# First sound in a Fermi liquid: a wrong inertia and its repair

**My first attempt below is wrong.** It puts the quasiparticle mass $m^*$ into the mass density, where the bare mass $m$ belongs. Its false equations carry the label W.

## Premises and conventions

I take a uniform, neutral, normal Fermi liquid in three dimensions with two equally populated spin states. The atoms interact through pair potentials that depend on their separation, so the liquid is Galilean invariant. I work to linear order in the disturbance, at temperatures far below the Fermi temperature, with zero-temperature thermodynamic quantities. First sound is the limit $\omega\tau\ll1$, where $\omega$ is the wave's angular frequency and $\tau$ the quasiparticle collision time; I drop damping.

With $p_F=\hbar k_F$ and $v_F^*=p_F/m^*$, the number density and the density of states per volume, both spins counted, are

$$n=\frac{k_F^3}{3\pi^2},\qquad N(0)=\frac{m^*k_F}{\pi^2\hbar^2},\qquad \frac{n}{N(0)}=\frac{m^*v_F^{*2}}{3}.\tag{1}$$

A spin-symmetric disturbance changes the occupation by $\nu(\hat{\mathbf p})\,\delta(\varepsilon_p-\mu)$, so $\nu$ is the displacement of the Fermi surface in energy units. The quasiparticle energy then shifts by $\delta\varepsilon=\langle F^s(\gamma)\,\nu(\hat{\mathbf p}')\rangle$. The brackets average over directions, here those of $\mathbf p'$; $\gamma$ is the angle between the two momenta, and $F^s(\gamma)=\sum_l F_l^sP_l(\cos\gamma)$. With $\theta$ measured from the $z$ axis, the addition theorem gives

$$\nu=\nu_0+\nu_1\cos\theta\quad\Rightarrow\quad\delta\varepsilon=F_0^s\nu_0+\frac{F_1^s}{3}\nu_1\cos\theta.\tag{2}$$

I require $1+F_0^s>0$ and $1+F_1^s/3>0$.

## The compressibility, which I keep

An isotropic displacement changes the density by $\delta n=N(0)\nu_0$. The chemical potential moves by $\nu_0$ plus the interaction shift, so $\delta\mu=(1+F_0^s)\nu_0$. With $dP=n\,d\mu$ and $\kappa=n^{-1}dn/dP$,

$$\frac{d\mu}{dn}=\frac{1+F_0^s}{N(0)},\qquad \kappa=\frac{N(0)}{n^2(1+F_0^s)},\qquad \frac{\kappa}{\kappa_0}=\frac{m^*/m}{1+F_0^s}.\tag{3}$$

Here $\kappa_0$ belongs to the free gas of mass $m$ at the same density.

## The wrong attempt

I define the flow velocity through the particle current, $\mathbf j=n\mathbf u$, so that continuity reads

$$\partial_t\delta n+n\nabla\cdot\mathbf u=0.\tag{4}$$

Then I argue, wrongly, that since there are $n$ quasiparticles per volume, each of mass $m^*$, the mass density is

$$\rho=m^*n.\tag{W1}$$

With an external force $\mathbf K$ on each atom, the linearised Euler equation becomes

$$m^*n\,\partial_t\mathbf u=-n\frac{d\mu}{dn}\nabla\delta n+n\mathbf K.\tag{W2}$$

Setting $\mathbf K=0$ and eliminating $\mathbf u$ with (4), I get a wave equation with the wrong speed

$$c_W^2=\frac{n}{m^*}\frac{d\mu}{dn}=\frac{v_F^{*2}}{3}(1+F_0^s).\tag{W3}$$

This has the right dimensions, and the free-gas limit cannot expose it, because there $m^*=m$.

## The symptom

I apply a uniform force to the uniform liquid. The gradient vanishes, and (W2) predicts $\partial_t\mathbf u=\mathbf K/m^*$.

The same acceleration follows directly from the Hamiltonian of the $\mathcal N$ atoms,

$$H=\sum_i\frac{p_i^2}{2m}+\sum_{i<j}V(\mathbf r_i-\mathbf r_j)-\mathbf K\cdot\sum_i\mathbf r_i.$$

The pair forces cancel in the sum over atoms, so by Ehrenfest's theorem the mean total momentum $\boldsymbol\Pi$ obeys $\dot{\boldsymbol\Pi}=\mathcal N\mathbf K$. The centre of mass moves at $\mathbf u=\boldsymbol\Pi/(\mathcal Nm)$. Hence

$$\partial_t\mathbf u=\frac{\mathbf K}{m},\tag{5}$$

whatever the strength of $V$. Under gravity, $\mathbf K=m\mathbf g$, my attempt has the liquid falling at $(m/m^*)\,\mathbf g$. Internal forces would be changing the acceleration of the centre of mass, in contradiction with (5).

## The faulty line

The uniform-force test uses neither (3) nor (4), so the fault lies in the inertia, **line (W1)**. To see what it omits, I start from Landau's linearised kinetic equation for a disturbance along $z$,

$$\partial_t\nu+v_F^*\cos\theta\;\partial_z(\nu+\delta\varepsilon)=I,\tag{6}$$

where the collision term $I$ conserves number and momentum: $\langle I\rangle=\langle I\cos\theta\rangle=0$. The angular average of (6) is the continuity equation, with current $j=N(0)v_F^*\langle(\nu+\delta\varepsilon)\cos\theta\rangle$.

Now I shift every momentum by a small $q$ along $z$, which makes $\nu=v_F^*q\cos\theta$. By (1) and (2), the momentum density and the current are

$$N(0)p_F\langle\nu\cos\theta\rangle=nq,\qquad j=\frac{nq}{m^*}\left(1+\frac{F_1^s}{3}\right).\tag{7}$$

This shift is a Galilean boost with velocity $u=q/m$, so $j=nq/m$ as well. Equating the two currents gives

$$\frac{m^*}{m}=1+\frac{F_1^s}{3}.\tag{8}$$

The momentum density is therefore $mnu$, and $\rho=mn$. Line (W1) amounts to setting $u=q/m^*$: it keeps the group velocity of each quasiparticle and loses the backflow term $F_1^s/3$ in (7).

## The mended derivation

For $\omega\tau\ll1$ collisions maintain local equilibrium, a swollen and shifted Fermi sphere of the form (2). Projecting (6) on $1$ and on $\cos\theta$ gives

$$\partial_t\nu_0+\frac{v_F^*}{3}\left(1+\frac{F_1^s}{3}\right)\partial_z\nu_1=0,\qquad \partial_t\nu_1+v_F^*(1+F_0^s)\,\partial_z\nu_0=0.\tag{9}$$

Since $\nu_1=v_F^*mu$, the second equation reads $m\,\partial_tu=-\partial_z\delta\mu$. The inertia is now the bare mass, as (5) demands. Eliminating $\nu_1$ from (9), and using (1), (3) and (8), I obtain

$$\boxed{c_1^2=\frac{v_F^{*2}}{3}(1+F_0^s)\left(1+\frac{F_1^s}{3}\right)=\frac{n}{m}\frac{d\mu}{dn}=\frac{1}{mn\kappa}.}\tag{10}$$

In two dimensions I use the cosine series $F^s(\gamma)=\sum_{l\ge0}F_l^s\cos l\gamma$. Then $\langle\cos^2\theta\rangle=1/2$ and $n/N(0)=m^*v_F^{*2}/2$, and the same steps give $m^*/m=1+F_1^s/2$ and

$$c_1^2=\frac{v_F^{*2}}{2}(1+F_0^s)\left(1+\frac{F_1^s}{2}\right).$$

In either dimension the wrong and right speeds stand in the ratio

$$\frac{c_W}{c_1}=\sqrt{\frac{m}{m^*}}.\tag{11}$$

## Size of the error for lithium-6

I model the gas in three dimensions, with $m$ = 6.015 amu and a positive s-wave scattering length $a$ such that $x=k_Fa$ = 0.2. The model's interaction is the Abrikosov–Khalatnikov function of the dilute repulsive gas, truncated at second order in $x$. With $s=\sin(\gamma/2)$,

$$F^s(\gamma)=\frac{2x}{\pi}\left[1+\frac{2x}{\pi}\left(2+\frac{\cos\gamma}{2s}\ln\frac{1+s}{1-s}\right)\right].$$

The projections $F_l^s=(2l+1)\int_0^1F^sP_l(1-2s^2)\,2s\,ds$ are

$$F_0^s=\frac{2x}{\pi}+\frac{8(2+\ln2)}{3\pi^2}x^2,\qquad F_1^s=\frac{8(7\ln2-1)}{5\pi^2}x^2.\tag{12}$$

They give $F_0^s$ = 0.156, $F_1^s$ = 0.0250, $m^*/m$ = 1.0083 and $\kappa/\kappa_0$ = 0.872. For the speeds I use an assumed density of 10¹³ cm⁻³, which sets $a$ = 30.0 nm and $v_F=p_F/m$ = 70.4 mm/s. Inserting (12) into (W3) and (10) without further expansion, I find these model values:

| Quantity | Wrong | Mended |
|---|---|---|
| Sound speed in mm/s | 43.33 | 43.51 |
| Sound speed over the free-gas value $v_F/\sqrt3$ | 1.0665 | 1.0709 |
| Free-fall acceleration over $g$ | 0.9917 | 1 |

The wrong speed is too low by 0.18 mm/s, or 0.41 %.

The error is below one percent because $F_1^s$ has no term linear in $x$. Through second order,

$$\frac{3c_1^2}{v_F^2}=1+\frac{2x}{\pi}+\frac{8(11-2\ln2)}{15\pi^2}x^2,\qquad \frac{3c_W^2}{v_F^2}=1+\frac{2x}{\pi}+\frac{8(12-9\ln2)}{15\pi^2}x^2.\tag{13}$$

I check these series against the Lee–Yang energy density of the same gas, taken to the same order:

$$e=\frac{3np_F^2}{10m}\left[1+\frac{10x}{9\pi}+\frac{4(11-2\ln2)}{21\pi^2}x^2\right].$$

Differentiating at fixed $a$, I find that $(n/m)\,d^2e/dn^2$ reproduces the series for $c_1^2$. The wrong series agrees with it at first order, but its $x^2$ coefficient is 0.311 instead of 0.520: the slip removes 40 % of the second-order term.

The check against the Lee–Yang energy is drawn below as a function of $x$, with the speeds from (10) and (W3), both evaluated with (12), divided by $v_F/\sqrt3$ so that the density and the atomic mass drop out. All three curves leave the free-gas value with the same slope, and at $x$ = 0.2 the wrong speed is only 0.41 % below the mended one. As $x$ grows, the wrong curve falls away from the Lee–Yang curve at order $x^2$, while the mended one departs from it only at order $x^3$, beyond the accuracy of the model.

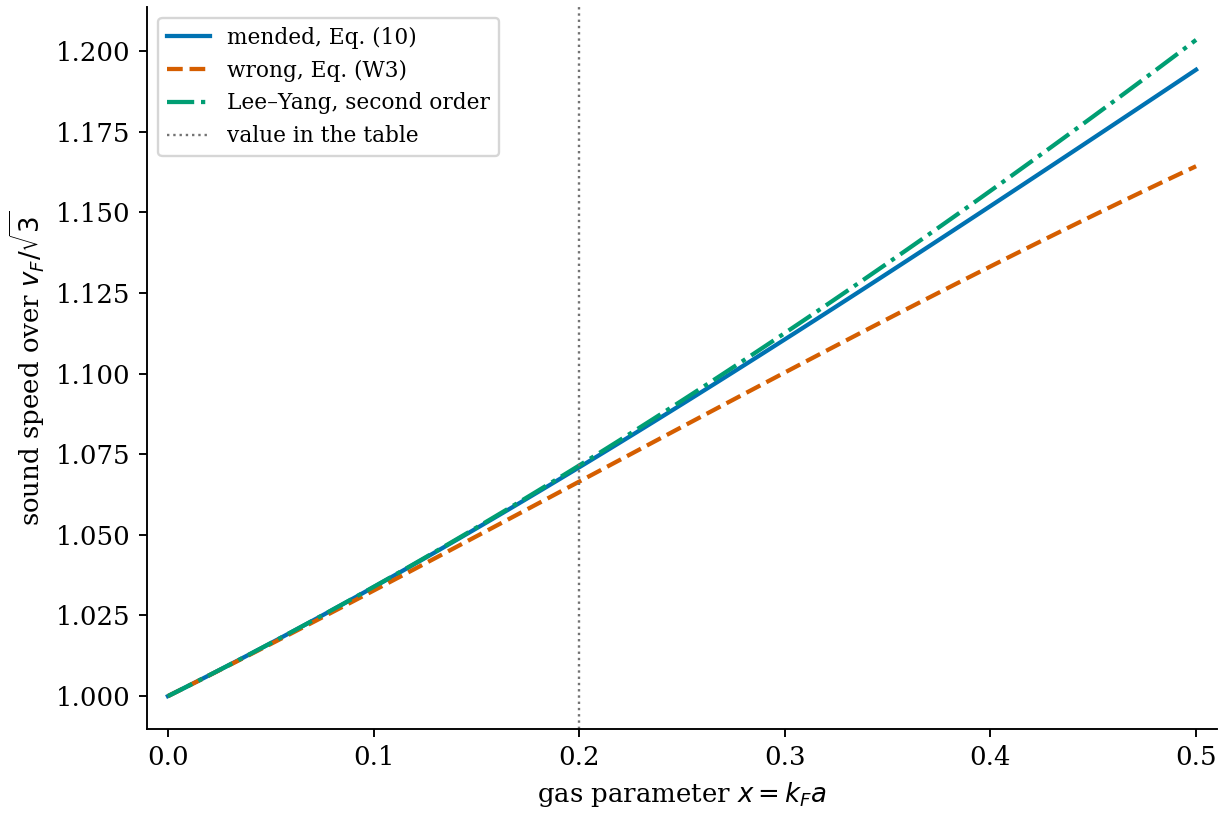

